# How many flats does a speckle image need?

Dividing an image by a measured flat field removes the pixel-to-pixel spread in response, but it also brings the shot noise of the flats into the image. A model with one pixel and two two-level variables gives this noise penalty in closed form.

## Premises and symbols

A silicon sensor views a static laser speckle pattern at 633 nm. Consider one pixel.

- $N$ is its electron count in the image, with expected value $S$ = 10000. The speckle pattern is the signal, so $S$ is the expectation at this pixel, not an average over the pattern.
- $G$ is the sum of its counts in $M$ flats. Each flat has expected count $F$, so the expected sum is $K = MF$. We choose $F$ = 20000.
- The flats are taken at the same wavelength under uniform, speckle-free light. The response is linear, and dark signal and read noise are set to zero.
- Image and flats are statistically independent.

The corrected signal is the image divided by the average flat:

$$Y = \frac{N}{G/M} = \frac{MN}{G}.$$

If the pixel's response changes by some factor, $S$ and $F$ both change by that factor, and $S/F$ stays the same. This is the purpose of the division.

A photon at 633 nm carries 1.96 eV. The band gap of silicon at 300 K is 1.12 eV (compiled value, Wing 2021), so the photon energy lies between one and two gaps. With the photon as the sole energy source, an absorbed photon can create one electron–hole pair but not two. For light of constant power and independent detection events, the counts are then Poisson distributed, and each variance equals its mean:

$$\operatorname{Var}N=S,\qquad \operatorname{Var}G=K.$$

"Relative variance" below means variance divided by the squared mean.

## The smallest model

Replace each Poisson count by a variable with two equally likely values, chosen to keep the mean and the variance:

$$N = S \pm \sqrt{S},\qquad G = K \pm \sqrt{K},\qquad K>1.$$

The two signs are independent, and the counts are treated as real numbers. For the image, the two levels are 9900 and 10100 electrons. The whole problem now has four equally likely outcomes.

**Step 1: the image.** The mean square is $\langle N^2\rangle = S^2+S$, so

$$\frac{\langle N^2\rangle}{\langle N\rangle^2}=1+\frac1S.$$

**Step 2: the reciprocal of the flat.** Averaging over the two levels gives

$$\left\langle \frac1G\right\rangle=\frac{1}{K-1},\qquad
\left\langle \frac1{G^2}\right\rangle=\frac{K+1}{K(K-1)^2}.$$

Their ratio is

$$\frac{\langle G^{-2}\rangle}{\langle G^{-1}\rangle^2}=1+\frac1K.$$

In this model, the reciprocal therefore has the same relative variance as $G$ itself.

**Step 3: the quotient.** Independence lets the averages factor. The constant $M$ cancels from the relative variance $\rho^2$ of $Y$:

$$1+\rho^2=\left(1+\frac1S\right)\left(1+\frac1K\right),$$

$$\boxed{\rho^2=\frac1S+\frac1{MF}+\frac1{S\,MF}}$$

With a perfectly known flat, the relative variance would be $1/S$. The relative noise therefore grows by the factor

$$P_2=\sqrt{S\rho^2}=\sqrt{1+\frac{S+1}{MF}}.$$

The mean of $Y$ is $(S/F)\,K/(K-1)$, which lies above $S/F$ by the factor $K/(K-1)$.

## A check by hand

Take $S=4$ and $K=9$. The image level is 6 or 2, and the flat sum is 12 or 6.

| $N$ | $G$ | $N/G$ |
|---|---|---|
| 6 | 12 | 1/2 |
| 6 | 6 | 1 |
| 2 | 12 | 1/6 |
| 2 | 6 | 1/3 |

The mean of the four ratios is 1/2. Their relative variance is 0.3889, equal to $1/4+1/9+1/36$. The first two terms alone give 0.3611. The difference is the product term $1/(SK)$.

## The general statement

Now return to Poisson counts and write

$$N=S(1+u),\qquad G=K(1+v).$$

The fluctuations $u$ and $v$ have zero mean and variances $1/S$ and $1/K$. To first order in them,

$$\frac{Y}{S/F}=\frac{1+u}{1+v}\approx 1+u-v.$$

Since $u$ and $v$ are independent, their variances add despite the minus sign. The linearised signal has

$$\rho_{\rm lin}^2=\frac1S+\frac1{MF},\qquad
P=\sqrt{1+\frac{S}{MF}}.$$

The linearisation avoids division by zero. A Poisson sum $G$ is zero with probability $e^{-K}$, and the full quotient is then undefined. The two-level model avoids zero because $K>1$, so its quotient can be treated without expansion. It reproduces both terms of the general statement and adds $1/(S\,MF)$.

For $S$ = 10000 and $F$ = 20000, the increases in noise are:

| Flats $M$ | General, $P-1$ (%) | Two-level, $P_2-1$ (%) |
|---|---|---|
| 1 | 22.4745 | 22.4765 |
| 4 | 6.06602 | 6.06661 |
| 25 | 0.995049 | 0.995148 |

## Choosing the number of flats

Let the permitted fractional increase in noise be $\varepsilon$. The general condition $P<1+\varepsilon$ becomes, after squaring,

$$MF>\frac{S}{2\varepsilon+\varepsilon^2}.$$

The two-level model has $S+1$ in place of $S$. Dropping $\varepsilon^2$ from the general condition gives the planning rule

$$\boxed{MF>\frac{S}{2\varepsilon}}$$

Dropping a positive term from the denominator raises the threshold, so the rule is sufficient for the general statement. It is also sufficient for the two-level model if $S\varepsilon>2$, because then

$$\frac{S}{2\varepsilon}>\frac{S+1}{2\varepsilon+\varepsilon^2}.$$

For $\varepsilon$ = 0.01, the thresholds for the total flat signal are:

- General condition: 497512 electrons.
- Two-level model: 497562 electrons.
- Planning rule: 500000 electrons.

At the chosen $F$, 24 flats miss the target in both descriptions, and 25 flats meet it. The total from 25 flats equals the planning threshold, which lies above the other two.

The signal $S$ belongs to one pixel. In a speckle grain three times as bright, the planning rule demands three times the flat signal. Written for the number of flats, the rule is $M>(S/F)/(2\varepsilon)$. To meet the target at every pixel, choose $M$ for the pixel with the largest $S/F$.

## Averaging images with one calibration

Suppose $n$ independent images of the same static pattern are averaged and then divided by the same averaged flat. The relative variance of the image average is $1/(nS)$, while the factor from the flats is unchanged. The two-level model gives

$$\rho_n^2=\frac1{nS}+\frac1{MF}+\frac1{nS\,MF}.$$

As $n$ grows, this tends to $1/(MF)$, not to zero. More images cannot average away the error of a shared calibration.

Relative to a perfectly known flat, the penalty is the earlier formula with $S$ replaced by $nS$. For $n$ = 10 and 25 flats, the noise increase is 9.54 %. Restoring the target by the planning rule takes 250 flats at the same $F$: the flat signal must grow in proportion to the total image signal $nS$.

The noise increase falls to the permitted 1 % near 25 flats for a single image, but only near 250 flats for an average of 10 images. Both curves show the two-level penalty relative to a perfectly known flat as a function of $M$, with $S$ = 10000 and $F$ = 20000 held fixed.

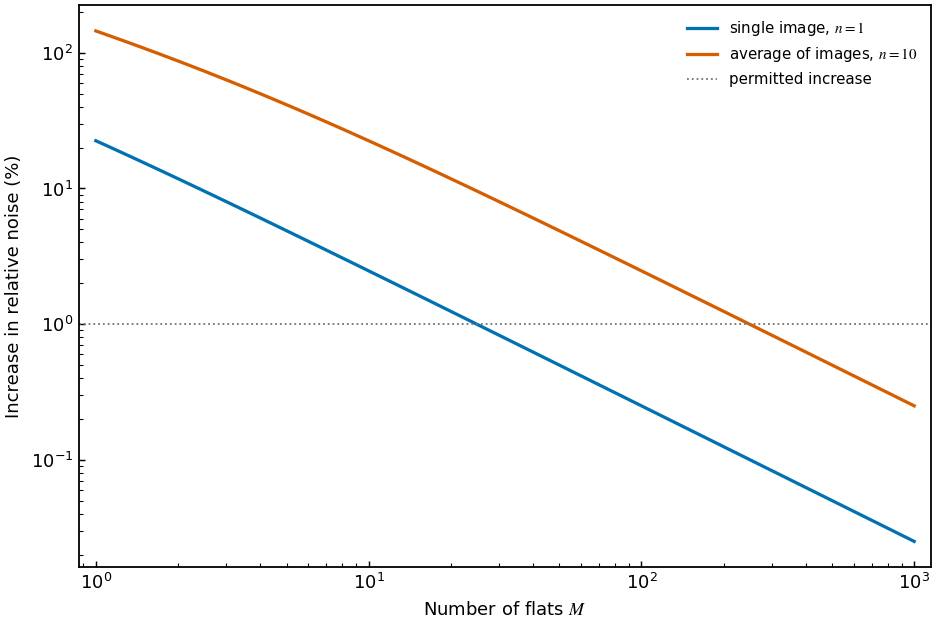

